\section{Endpoint test for condensation during pump compression}

\subsection{Premises and result}

A solid evaporates into an exhaust gas that a pump stage compresses from $p_1$ to $p_2>p_1$. The premises are as follows.
\begin{itemize}
\item The gas is ideal, and its amount and composition stay fixed during compression.
\item The compression is polytropic, $pV^m=\text{const}$ with $m>1$.
\item The solid is pure, with an activity of one at every pressure.
\item The sublimation enthalpy $\Delta H>0$ is independent of temperature. It belongs to a reaction as written that releases $n$ moles of gas in total.
\end{itemize}

Let $K$ be the equilibrium constant of sublimation and $Q$ the same product formed with the actual partial pressures. The saturation ratio is defined as $S=(Q/K)^{1/n}$, so that $S>1$ means supersaturation. It is evaluated at the temperature of the gas.

For aluminium chloride treated as dimer vapour the reaction is
\begin{equation}
2\,\mathrm{AlCl_3(s)}\rightleftharpoons \mathrm{Al_2Cl_6(g)},\qquad n=1,\qquad S=\frac{y\,p}{p_s(T)},
\label{eq:dimer}
\end{equation}
where $y$ is the mole fraction of dimer, $p_s$ its saturation pressure and $\Delta H$ the enthalpy per mole of dimer. If the enthalpy is quoted per mole of $\mathrm{AlCl_3}$ units, it is half as large and $n=1/2$. The quotient $\Delta H/n$, which alone enters below, is the same.

Inserting $V\propto T/p$ into the polytropic law gives $T^m\propto p^{m-1}$, hence
\begin{equation}
T=T_1\left(\frac{p}{p_1}\right)^{a},\qquad a=\frac{m-1}{m},\qquad 0<a<1 .
\label{eq:T}
\end{equation}
At fixed composition $Q\propto p^n$, and the van 't Hoff equation reads $d\ln K/dT=\Delta H/(RT^2)$. With $d\ln T/d\ln p=a$ it follows that
\begin{equation}
\frac{d\ln S}{d\ln p}=1-\frac{\Delta H}{nRT}\,\frac{m-1}{m},\qquad
\frac{d^2\ln S}{d(\ln p)^2}=\frac{\Delta H}{nRT}\left(\frac{m-1}{m}\right)^2>0 .
\label{eq:slope}
\end{equation}
Thus $\ln S$ is strictly convex in $\ln p$. A strictly convex function lies below its chord between two points, and the chord nowhere exceeds the larger of its end values. Therefore
\begin{equation}
S(p)<\max(S_1,S_2)\qquad\text{for } p_1<p<p_2 .
\label{eq:test}
\end{equation}
If $S_1<1$ and $S_2<1$, the gas is unsaturated throughout the stage. If $S_1<1$ but the value of $S_2$ computed at fixed composition exceeds one, continuity requires that saturation is reached inside the stage.

\subsection{Dimensional analysis}

The enthalpy enters through the temperature $\Theta=\Delta H/(nR)$. The dimer problem then contains three pressures, $p_1$, $p_2$ and $p_s(T_1)$, two temperatures, $T_1$ and $\Theta$, and the pure numbers $y$ and $m$. Seven quantities with two independent dimensions form five groups. Since $y$ and $p_s(T_1)$ enter $S$ through $S_1=yp_1/p_s(T_1)$, four remain:
\begin{equation}
S_1,\qquad r=\frac{p_2}{p_1},\qquad a=\frac{m-1}{m},\qquad \beta=\frac{\Theta}{T_1}.
\end{equation}
With $x=\ln(p/p_1)$ and $L=\ln r$, integration of the slope gives
\begin{equation}
\ln\frac{S(x)}{S_1}=x-\beta\left(1-e^{-ax}\right),\qquad
G\equiv\ln\frac{S_2}{S_1}=L-\beta\left(1-e^{-aL}\right).
\label{eq:G}
\end{equation}
Multiplication by $a$ removes one more group. With $\lambda=aL=\ln(T_2/T_1)$ and $\kappa=a\beta$,
\begin{equation}
aG=\lambda-\kappa\left(1-e^{-\lambda}\right).
\label{eq:scaled}
\end{equation}
The deciding endpoint therefore depends on two numbers: the logarithmic heating $\lambda$ and the ratio $\kappa$ of the heating term to the pressure term in the inlet slope, which is $1-\kappa$.

\subsection{Regimes and crossover}

The slope vanishes at $ax=\ln\kappa$, that is, at the temperature
\begin{equation}
T_*=\kappa T_1=a\Theta ,
\label{eq:Tstar}
\end{equation}
which does not depend on the inlet state. Three regimes follow.
\begin{itemize}
\item $T_*\le T_1$: $S$ rises through the stage, and the outlet decides.
\item $T_1<T_*<T_2$: $S$ has an interior minimum, and the two ends must be compared.
\item $T_*\ge T_2$: $S$ falls through the stage, and the inlet decides.
\end{itemize}

The ends are equally saturated when $G=0$. Equation~(\ref{eq:scaled}) places this crossover at
\begin{equation}
\kappa_c=\frac{\lambda}{1-e^{-\lambda}},\qquad\text{or}\qquad
T_*=T_\times\equiv\frac{T_1T_2\ln(T_2/T_1)}{T_2-T_1}.
\label{eq:kc}
\end{equation}
The outlet decides for $T_*<T_\times$ and the inlet for $T_*>T_\times$. The inequality $e^z>1+z$ for $z\neq0$, used with $z=-\lambda$ and $z=\lambda$, yields $1<\kappa_c<e^\lambda$, so $T_\times$ lies between $T_1$ and $T_2$. Its limits are
\begin{equation}
\kappa_c=1+\frac{\lambda}{2}+\frac{\lambda^2}{12}+\dots\quad(\lambda\to0),\qquad
\kappa_c=\lambda\left(1+e^{-\lambda}+\dots\right)\quad(\lambda\to\infty).
\label{eq:kclim}
\end{equation}

The interior minimum, where it exists, has the depth
\begin{equation}
\ln\frac{S_{\min}}{S_1}=\frac{1-\kappa+\ln\kappa}{a}.
\label{eq:depth}
\end{equation}
For $\delta=\kappa-1\to0^+$ this becomes $-(\delta^2/2-\delta^3/3+\dots)/a$. For large $\kappa$ it tends to $-\beta$ with the correction $(1+\ln\kappa)/a$.

Which end of the stage decides for a given heating $\lambda$ and ratio $\kappa$? The plot shows the crossover $\kappa_c$ against $\lambda$, together with the boundaries $\kappa=1$ and $\kappa=e^\lambda$ of the regime with an interior minimum; no other parameter enters. The outlet decides below the crossover curve and the inlet above it, and the window around this curve widens as the heating grows.

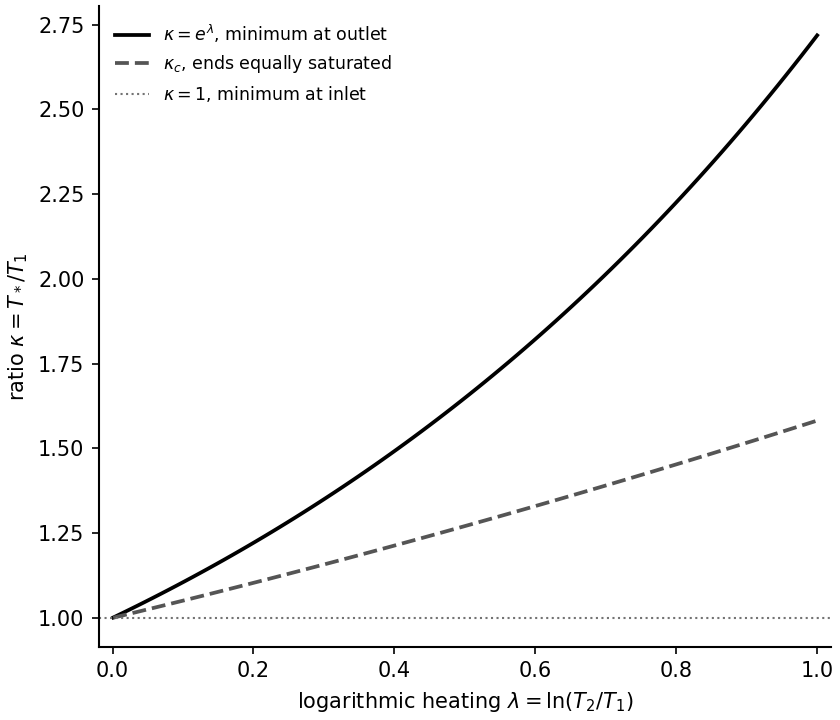

\subsection{Limits in each parameter}

\paragraph{Compression ratio.}
For small $L$ at fixed $a$ and $\beta$, expansion of the exponential gives
\begin{equation}
G=(1-\kappa)L+\frac{a\kappa}{2}L^2-\frac{a^2\kappa}{6}L^3+\dots
\label{eq:smallL}
\end{equation}
The sign of $1-\kappa$ decides for a sufficiently small pressure step. At $\kappa=1$ the quadratic term leads, and the outlet decides. For large $L$,
\begin{equation}
G=L-\beta+\beta r^{-a},\qquad \frac{S_2}{S_1}\to e^{-\beta}r .
\label{eq:largeL}
\end{equation}
The gain from heating saturates at $\beta$, while the pressure term keeps growing. Hence for $\kappa>1$ there is a ratio $r_c$ beyond which the outlet takes over from the inlet. Setting $w=\lambda-\kappa$ in $G=0$ turns it into $we^w=-\kappa e^{-\kappa}$, so
\begin{equation}
\ln r_c=\frac{\lambda_c}{a},\qquad \lambda_c=\kappa+W_0\!\left(-\kappa e^{-\kappa}\right),
\label{eq:rc}
\end{equation}
where $W_0$ is the principal branch of the Lambert function. The other real branch returns the trivial root $\lambda=0$. The two limits are
\begin{equation}
\lambda_c=2\delta-\frac{2}{3}\delta^2+\dots\quad(\delta\to0^+),\qquad
\lambda_c=\kappa-\kappa e^{-\kappa}+\dots\quad(\kappa\to\infty).
\end{equation}
The first follows by inverting Eq.~(\ref{eq:kclim}), the second from $W_0(z)=z+\dots$ at small $z$. For large $\kappa$ the crossover thus approaches $\ln r_c=\beta$.

\paragraph{Polytropic exponent.}
Near the isothermal limit set $\mu=m-1$, so that $a=\mu-\mu^2+\dots$ and
\begin{equation}
G=L-\beta L\,\mu+\beta L\left(1+\frac{L}{2}\right)\mu^2+\dots
\label{eq:iso}
\end{equation}
At $\mu=0$ the saturation ratio grows in proportion to pressure. In the opposite limit, $m\to\infty$, the polytropic law becomes heating at constant volume, and with $a=1-1/m$
\begin{equation}
G=L-\beta\left(1-\frac1r\right)+\frac{\beta L}{mr}+\dots
\end{equation}
Since $\partial G/\partial a=-\beta Le^{-aL}<0$, there is at most one crossover in $m$ at fixed $\beta$ and $L$. It lies in the range $0<a<1$ if $\beta>L/(1-1/r)$; otherwise the outlet decides for every finite $m>1$.

For $\beta>r$ the boundaries of the three regimes are
\begin{equation}
a_1=\frac1\beta,\qquad
a_c=-\frac1L\ln\!\left(1-\frac L\beta\right),\qquad
a_2=-\frac1L W_0\!\left(-\frac L\beta\right).
\label{eq:awindow}
\end{equation}
Here $a_1$ solves $\kappa=1$, $a_c$ solves $G=0$, and $a_2$ solves $\kappa=e^\lambda$. The function $\ln(a\beta)-aL$ is concave in $a$, tends to $-\infty$ at $a\to0$ and is positive at $a=1$. It therefore has one zero below $a=1$, namely $a_2$, and the inlet decides by monotonic fall from there to $a=1$. For $L/\beta\to0$,
\begin{equation}
\beta a_c=1+\frac{L}{2\beta}+\dots,\qquad
\beta a_2=1+\frac{L}{\beta}+\frac{3L^2}{2\beta^2}+\dots
\end{equation}
To leading order the window with an interior minimum has the width $L/\beta^2$ in $a$, and the crossover lies at its centre.

\paragraph{Enthalpy, gas moles and inlet temperature.}
These enter $G$ through $\beta=\Delta H/(nRT_1)$, and $G$ is linear in $\beta$. For small $\beta$, $S_2/S_1\to r$, with the relative correction $-\beta(1-r^{-a})$. For large $\beta$ the heating term leads:
\begin{equation}
G=-\beta\left(1-r^{-a}\right)\left[1-\frac{\beta_c}{\beta}\right],\qquad
\beta_c=\frac{L}{1-r^{-a}} .
\end{equation}
The crossover $\beta_c$ equals $1/a+L/2+aL^2/12+\dots$ for small $\lambda$ and $L(1+r^{-a}+\dots)$ for large $\lambda$.

A change of $T_1$ at fixed $yp_1$ also shifts $S_1$. Because $T_2\propto T_1$, a small relative change $\eta=\delta T_1/T_1$ gives
\begin{equation}
\delta\ln S_1=-\beta\,\eta,\qquad \delta\ln S_2=-\beta r^{-a}\eta .
\end{equation}
Inlet heating lowers both ratios, the outlet ratio by the smaller logarithmic amount. The outlet stands at saturation for the inlet temperature
\begin{equation}
T_1^{\rm sat}=\frac{T_1}{1-(T_2/\Theta)\ln S_2},
\label{eq:Tsat}
\end{equation}
where $T_2$ and $S_2$ on the right belong to the original $T_1$. This follows from $\ln S_2=\Theta\,(1/T_2-1/T_2^{\rm sat})$ and the fixed ratio $T_2/T_1$.

\paragraph{Inlet saturation.}
Let $\varepsilon=-\ln S_1>0$. Saturation is reached at $x_s$, the positive root of $x-\beta(1-e^{-ax})=\varepsilon$:
\begin{equation}
x_s=\beta+\varepsilon+\frac1aW_0\!\left(-\kappa e^{-a(\beta+\varepsilon)}\right).
\label{eq:onset}
\end{equation}
The principal branch selects the root at which $S$ rises. For small $\varepsilon$, inversion of Eq.~(\ref{eq:smallL}) gives
\begin{equation}
x_s=
\begin{cases}
\dfrac{\varepsilon}{1-\kappa}-\dfrac{a\kappa\,\varepsilon^2}{2(1-\kappa)^3}+\dots, & \kappa<1,\\[\medskipamount]
\sqrt{2\varepsilon/a}+\varepsilon/3+\dots, & \kappa=1,\\[\smallskipamount]
\ln r_c+\dfrac{\varepsilon}{1-\kappa e^{-\lambda_c}}+\dots, & \kappa>1.
\end{cases}
\label{eq:onsetlim}
\end{equation}
The third line is the expansion about the nontrivial zero of $G$. Equating the leading terms of the first two lines puts their crossover at $\varepsilon=2(1-\kappa)^2/a$. For large $\varepsilon$, $x_s=\beta+\varepsilon-\beta e^{-a(\beta+\varepsilon)}+\dots$

\subsection{Numbers for a claw-pump stage}

A model stage compresses gas from $20$~kPa to $100$~kPa, with an inlet temperature of $350$~K and a dimer mole fraction of $0.05$~\%. The model solid has the stoichiometry of Eq.~(\ref{eq:dimer}), an assumed enthalpy of $110$~kJ per mole of dimer and an assumed saturation pressure of $100$~Pa at $370$~K. The results belong to this model. They include
\begin{equation}
\beta=37.8,\qquad L=1.61,\qquad S_1=0.772.
\end{equation}
The condition $\beta>r$ holds. Equation~(\ref{eq:awindow}), converted by $m=1/(1-a)$, puts the start of the interior-minimum window at $m=1.0272$, the crossover at $m=1.0278$ and the end of the window at $m=1.0284$.

Three assumed exponents, one per regime, give the following values. The last column is the largest mole fraction that the endpoint test admits, $y_{\max}=y/\max(S_1,S_2)$.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$m$ & $T_*$ (K) & $T_\times$ (K) & $T_2$ (K) & $\ln(S_2/S_1)$ & Deciding end & $y_{\max}$ (\%)\\
\hline
$1.02$ & $259.4$ & $355.6$ & $361.2$ & $0.435$ & outlet & $0.0419$\\
$1.028$ & $360.3$ & $357.7$ & $365.7$ & $-0.0118$ & inlet & $0.0648$\\
$1.2$ & $2205.0$ & $399.0$ & $457.7$ & $-7.28$ & inlet & $0.0648$\\
\hline
\end{tabular}
\end{center}

At $m=1.02$ the inlet is unsaturated, but $S_2=1.19$ exceeds one. Equation~(\ref{eq:onset}) places the onset of saturation at $53.0$~kPa; the two terms written for $\kappa<1$ in Eq.~(\ref{eq:onsetlim}) give $53.0$~kPa. By Eq.~(\ref{eq:Tsat}), an inlet temperature of $351.7$~K brings the outlet to saturation, and a higher one makes the whole stage unsaturated.

At $m=1.028$ the saturation ratio passes through a minimum at $58.3$~kPa, where $\ln(S_{\min}/S_1)=-0.0157$. The inlet remains the deciding end up to the compression ratio $r_c=8.59$.

At $m=1.2$ the saturation ratio falls through the whole stage. Both ends are unsaturated for the last two exponents, so Eq.~(\ref{eq:test}) excludes saturation at every intermediate pressure.